\section*{Premises and notation}

I take a homogeneous, isotropic, linearly elastic plate that fills $|z|\le h$, so its thickness is $2h$, and that is unbounded along $x$ and $y$. The density is $\rho$ and the Lam\'e constants satisfy $\mu>0$, $\lambda\ge 0$. There are no body forces, and both faces are free of traction. I look for waves with $u_y=0$ and no dependence on $y$, whose fields carry the factor $e^{i(kx-\omega t)}$ with real $k>0$ and $\omega>0$. Primes denote $d/dz$.

The equation of motion is
\begin{equation}
-\rho\omega^2\mathbf u=(\lambda+2\mu)\nabla(\nabla\cdot\mathbf u)-\mu\,\nabla\times(\nabla\times\mathbf u).
\label{eq:navier}
\end{equation}
I define
\begin{equation}
v_L^2=\frac{\lambda+2\mu}{\rho},\qquad v_T^2=\frac{\mu}{\rho},\qquad r=\frac{v_T^2}{v_L^2}=\frac{\mu}{\lambda+2\mu}.
\end{equation}
Since $\lambda\ge0$, I have $0<r\le 1/2$.

\section*{Step 1: potentials}

I divide \eqref{eq:navier} by $-\rho\omega^2$ and read off two potentials,
\begin{equation}
\phi=-\frac{v_L^2}{\omega^2}\nabla\cdot\mathbf u,\qquad
\psi=\frac{v_T^2}{\omega^2}(\nabla\times\mathbf u)_y .
\end{equation}
With $u_y=0$ and no $y$ dependence, the curl of $\mathbf u$ points along $y$. Hence $\mathbf u=\nabla\phi+\nabla\times(\psi\hat{\mathbf y})$, or in components
\begin{equation}
u_x=ik\phi-\psi',\qquad u_z=\phi'+ik\psi .
\label{eq:u}
\end{equation}
Nothing is lost here: every solution with $\omega\ne0$ has this form. The divergence of $\mathbf u$ is $\nabla^2\phi$ and the $y$ component of its curl is $-\nabla^2\psi$. Comparing with the definitions, I get $\nabla^2\phi=-(\omega^2/v_L^2)\phi$ and $\nabla^2\psi=-(\omega^2/v_T^2)\psi$, and therefore
\begin{equation}
\phi''=-p^2\phi,\quad \psi''=-q^2\psi,\qquad
p^2=\frac{\omega^2}{v_L^2}-k^2,\quad q^2=\frac{\omega^2}{v_T^2}-k^2 .
\label{eq:pq}
\end{equation}
Either square may be negative; the root is then imaginary.

\section*{Step 2: tractions}

Hooke's law gives $\sigma_{zz}=\lambda\nabla\cdot\mathbf u+2\mu u_z'$ and $\sigma_{xz}=\mu(u_x'+ik u_z)$. With \eqref{eq:u} and \eqref{eq:pq},
\begin{equation}
\sigma_{zz}=-\left[\lambda(k^2+p^2)+2\mu p^2\right]\phi+2i\mu k\psi' .
\end{equation}
The bracket equals $(\lambda+2\mu)(k^2+p^2)-2\mu k^2$. Both $(\lambda+2\mu)(k^2+p^2)$ and $\mu(k^2+q^2)$ equal $\rho\omega^2$, so the bracket is $\mu(q^2-k^2)$. Thus
\begin{align}
\sigma_{zz}&=\mu\left[-(q^2-k^2)\phi+2ik\psi'\right],\label{eq:szz}\\
\sigma_{xz}&=\mu\left[2ik\phi'+(q^2-k^2)\psi\right].\label{eq:sxz}
\end{align}

\section*{Step 3: the two secular equations}

The sum and the difference of the conditions at $z=h$ and $z=-h$ make the even and odd parts of each traction vanish separately. An even $\phi$ therefore couples to an odd $\psi$, and an odd $\phi$ to an even $\psi$. The two families can be treated one at a time, with conditions at $z=h$ alone.

\textbf{Symmetric family} ($u_x$ even, $u_z$ odd). I write $\phi=A\cos pz$ and $\psi=C\,\sin(qz)/q$. Dividing by $q$ keeps the second function nonzero in the limit $q\to0$. The conditions are
\begin{equation}
\begin{pmatrix}
-(q^2-k^2)\cos ph & 2ik\cos qh\\
-2ikp\sin ph & (q^2-k^2)\,\sin(qh)/q
\end{pmatrix}
\begin{pmatrix}A\\ C\end{pmatrix}=0 .
\end{equation}
A nonzero solution needs a vanishing determinant. The determinant is $-D_S$ with
\begin{equation}
D_S=(q^2-k^2)^2\cos ph\,\frac{\sin qh}{q}+4k^2p\sin ph\cos qh .
\label{eq:DS}
\end{equation}

\textbf{Antisymmetric family} ($u_x$ odd, $u_z$ even). With $\phi=B\sin(pz)/p$ and $\psi=D\cos qz$,
\begin{equation}
\begin{pmatrix}
-(q^2-k^2)\,\sin(ph)/p & -2ikq\sin qh\\
2ik\cos ph & (q^2-k^2)\cos qh
\end{pmatrix}
\begin{pmatrix}B\\ D\end{pmatrix}=0 ,
\end{equation}
whose determinant is $-D_A$ with
\begin{equation}
D_A=(q^2-k^2)^2\cos qh\,\frac{\sin ph}{p}+4k^2q\sin qh\cos ph .
\label{eq:DA}
\end{equation}

Where the divisors are nonzero, $D_S=0$ and $D_A=0$ become the Rayleigh--Lamb equations
\begin{equation}
\frac{\tan qh}{\tan ph}=-\left[\frac{4k^2pq}{(q^2-k^2)^2}\right]^{\pm1},
\label{eq:RL}
\end{equation}
with the upper sign for the symmetric family and the lower sign for the antisymmetric one. I keep \eqref{eq:DS} and \eqref{eq:DA} for the limits, because they are even in $p$ and in $q$, hence real, and need no divisors.

\section*{Step 4: variables for the limits}

Let $v=\omega/k$ be the phase speed, and set
\begin{equation}
K=kh,\qquad \xi=\frac{v^2}{v_T^2},\qquad p^2=k^2(r\xi-1),\qquad q^2=k^2(\xi-1).
\end{equation}
I call the lowest root with $\omega>0$ of each equation S$_0$ and A$_0$, respectively. At $\xi=0$ one has $p^2=q^2=-k^2$, and the two terms in $D_S$ cancel for every $K$; so do those in $D_A$. This zero has $\omega=0$, which Step 1 excluded, so I divide it out.

\section*{Step 5: S$_0$ at long wavelength}

From \eqref{eq:DS},
\begin{equation}
\frac{D_S}{hk^4}=(\xi-2)^2\cos ph\,\frac{\sin qh}{qh}+4(r\xi-1)\frac{\sin ph}{ph}\cos qh .
\end{equation}
The trigonometric factors are power series in $p^2h^2=K^2(r\xi-1)$ and $q^2h^2=K^2(\xi-1)$, so the whole expression is a power series in $\xi$ and $K^2$ that converges everywhere. At $K=0$ it is
\begin{equation}
(\xi-2)^2+4(r\xi-1)=\xi\left[\xi-4(1-r)\right].
\end{equation}
After division by $\xi$,
\begin{equation}
\frac{D_S}{hk^4\xi}=\xi-4(1-r)+K^2g(\xi,K^2),
\end{equation}
where $g$ is smooth. On a bounded interval $0\le\xi\le M$ with $M>4(1-r)$, the right side increases with $\xi$ once $K$ is small enough, so it has one root there. That root is the lowest one, and it tends to $4(1-r)$. Hence
\begin{equation}
v^2\to4v_T^2(1-r)=\frac{4\mu(\lambda+\mu)}{\rho(\lambda+2\mu)} .
\end{equation}

To bring in Young's modulus $E$ and Poisson's ratio $\nu$, I use
\begin{equation}
E=\frac{\mu(3\lambda+2\mu)}{\lambda+\mu},\qquad \nu=\frac{\lambda}{2(\lambda+\mu)} .
\label{eq:Enu}
\end{equation}
Then
\begin{equation}
1-\nu^2=(1-\nu)(1+\nu)=\frac{(\lambda+2\mu)(3\lambda+2\mu)}{4(\lambda+\mu)^2},
\end{equation}
so that $E/(1-\nu^2)=4\mu(\lambda+\mu)/(\lambda+2\mu)$, and
\begin{equation}
\boxed{\;v^2\to\frac{E}{\rho(1-\nu^2)}\quad(\mathrm{S}_0,\ kh\to0)\;}
\label{eq:S0}
\end{equation}

\section*{Step 6: A$_0$ at long wavelength}

From \eqref{eq:DA},
\begin{equation}
\frac{D_A}{hk^4}=(\xi-2)^2\cos qh\,\frac{\sin ph}{ph}+4(\xi-1)\frac{\sin qh}{qh}\cos ph .
\end{equation}
At $K=0$ this is $(\xi-2)^2+4(\xi-1)=\xi^2$. Division by $\xi$ leaves a root that goes to zero with $K$, so I need the next order. To second order in $h$,
\begin{align}
\cos qh\,\frac{\sin ph}{ph}&=1-\frac{h^2}{6}(3q^2+p^2)+\dots,\\
\frac{\sin qh}{qh}\cos ph&=1-\frac{h^2}{6}(q^2+3p^2)+\dots
\end{align}
The term in $K^2$ is therefore $-\tfrac16K^2T(\xi)$ with
\begin{equation}
T=(\xi-2)^2\left[(3+r)\xi-4\right]+4(\xi-1)\left[(1+3r)\xi-4\right].
\end{equation}
Here $T(0)=-16+16=0$, as it must be, and
\begin{equation}
T'(0)=16+4(3+r)-16-4(1+3r)=8(1-r).
\end{equation}
Dividing by $\xi$, I obtain
\begin{equation}
\frac{D_A}{hk^4\xi}=\xi-\frac43(1-r)K^2+K^2\xi\,g_1(\xi)+K^4g_2(\xi,K^2),
\end{equation}
with smooth $g_1$ and $g_2$. Now I put $\xi=K^2\eta$ and divide by $K^2$. The right side becomes $\eta-\tfrac43(1-r)$ plus $K^2$ times a smooth function of $\eta$ and $K^2$. The argument of Step 5 applies to $\eta$: the lowest root tends to $\eta=\tfrac43(1-r)$. With $\omega^2=k^2v_T^2K^2\eta$ and $4v_T^2(1-r)=E/[\rho(1-\nu^2)]$,
\begin{equation}
\boxed{\;\omega\simeq k^2h\sqrt{\frac{E}{3\rho(1-\nu^2)}}\quad(\mathrm{A}_0,\ kh\to0)\;}
\label{eq:A0}
\end{equation}
where $\simeq$ means that the ratio of the two sides tends to 1.

\section*{Step 7: both branches at short wavelength}

For $0<\xi<1$ both $p$ and $q$ are imaginary. I write $p=ika$, $q=ikb$ with $a=\sqrt{1-r\xi}$ and $b=\sqrt{1-\xi}$, so $a>b>0$. Up to positive factors, $D_S$ and $D_A$ become
\begin{align}
F_S&=(2-\xi)^2\tanh bK-4ab\tanh aK,\label{eq:FS}\\
F_A&=(2-\xi)^2\tanh aK-4ab\tanh bK.\label{eq:FA}
\end{align}
The Rayleigh function of a half-space with a free surface is
\begin{equation}
\mathcal R(\xi)=(2-\xi)^2-4ab ,
\end{equation}
and its root $\xi_R$ in $(0,1)$ defines the Rayleigh speed $v_R=v_T\sqrt{\xi_R}$. Since both terms are positive, I may compare their squares:
\begin{equation}
(2-\xi)^4-16a^2b^2=\xi f(\xi),\quad f=\xi^3-8\xi^2+(24-16r)\xi-16(1-r).
\label{eq:cubic}
\end{equation}
Now $f(0)=-16(1-r)<0$ and $f(1)=1$. The derivative $f'=3\xi^2-16\xi+24-16r$ falls on $(0,1)$ towards $11-16r\ge3$, so $f$ increases. There is one root $\xi_R$, with $\mathcal R<0$ below it and $\mathcal R>0$ above it.

Let $\Delta=\tanh aK-\tanh bK$, which is positive. Then
\begin{equation}
F_S=\mathcal R\tanh bK-4ab\,\Delta,\qquad F_A=\mathcal R\tanh aK+4ab\,\Delta .
\end{equation}

\textbf{S$_0$.} For $0<\xi\le\xi_R$ I have $F_S<0$, so there is no root. At any fixed $\xi$ between $\xi_R$ and 1, $F_S\to\mathcal R>0$ as $K\to\infty$. The lowest root is thus trapped between $\xi_R$ and a point as close above it as I like.

\textbf{A$_0$.} For $\xi_R\le\xi<1$ I have $F_A>0$. Below, I take $0<\xi\le\xi_R-\epsilon$ with a small $\epsilon>0$, and let $b_\epsilon$ be the value of $b$ at the upper end. The ratio $\mathcal R/\xi$ is continuous and negative there, with limit $-2(1-r)$ at $\xi=0$, so $\mathcal R\le-m\xi$ for some $m>0$. The mean value theorem gives $\Delta\le(a-b)K/\cosh^2 bK$. With $a-b=(1-r)\xi/(a+b)$ and $4ab/(a+b)\le2$,
\begin{equation}
F_A\le\xi\left[-m\tanh b_\epsilon K+\frac{2(1-r)K}{\cosh^2 b_\epsilon K}\right].
\end{equation}
The bracket tends to $-m$, so $F_A<0$ on this whole interval for large $K$. The sign change between $\xi_R-\epsilon$ and $\xi_R$ then holds the lowest root. Together,
\begin{equation}
\boxed{\;v\to v_R\quad(\mathrm{S}_0\ \text{from above},\ \mathrm{A}_0\ \text{from below},\ kh\to\infty)\;}
\end{equation}

\section*{Numerical illustration: a 1 mm aluminium sheet}

I take the room-temperature constants of fcc Al listed by D. N. Blaschke: $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa, $C_{44}=$ 28.34 GPa. The sheet is modelled as a polycrystal with randomly oriented grains and Voigt-averaged moduli,
\begin{equation}
\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \lambda+\frac23\mu=\frac{C_{11}+2C_{12}}3 ,
\end{equation}
and an assumed density of 2700 kg/m$^3$. The speeds and frequencies below belong to this model.

The averages are $\mu=$ 26.3 GPa and $\lambda=$ 58.3 GPa. From \eqref{eq:Enu}, $E=$ 70.7 GPa and $\nu=$ 0.345. The bulk speeds are $v_L=$ 6409 m/s and $v_T=$ 3119 m/s, and $r=$ 0.237.

\textbf{Long wave.} The half-thickness is $h=$ 0.500 mm. At a wavelength of 50 mm, $kh=$ 0.0628.

\begin{itemize}
\item S$_0$: the limit \eqref{eq:S0} gives $v=$ 5450 m/s, hence a frequency $\omega/2\pi$ of 109.0 kHz. The root of $D_S=0$ is lower by 0.018 per cent.
\item A$_0$: the limit \eqref{eq:A0} gives 3.954 kHz. The root of $D_A=0$ is 3.942 kHz, so the limit is too high by 0.29 per cent.
\end{itemize}

\textbf{Short wave.} The cubic in \eqref{eq:cubic} gives $\xi_R=$ 0.873 and $v_R=$ 2914 m/s. At a wavelength of 0.25 mm, $kh=$ 12.6. The roots of \eqref{eq:FS} and \eqref{eq:FA} then put S$_0$ 0.19 m/s above $v_R$ and A$_0$ 0.18 m/s below it.

S$_0$ descends from its long-wave limit and A$_0$ climbs from near zero, until the two curves merge at the Rayleigh speed $v_R$. Plotted are the phase speeds $v$ from the lowest roots of $D_S=0$ and $D_A=0$ against $kh$, for the aluminium model with $v_T=$ 3119 m/s and $r=$ 0.237 held fixed. The horizontal lines mark the limit \eqref{eq:S0} and $v_R$.

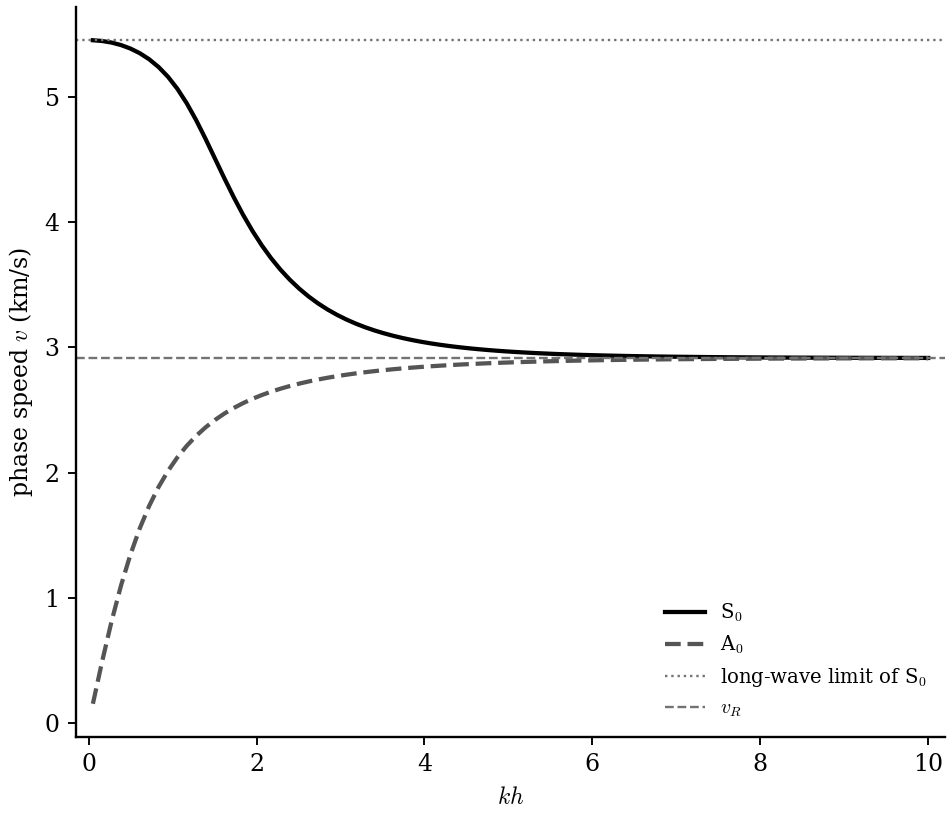

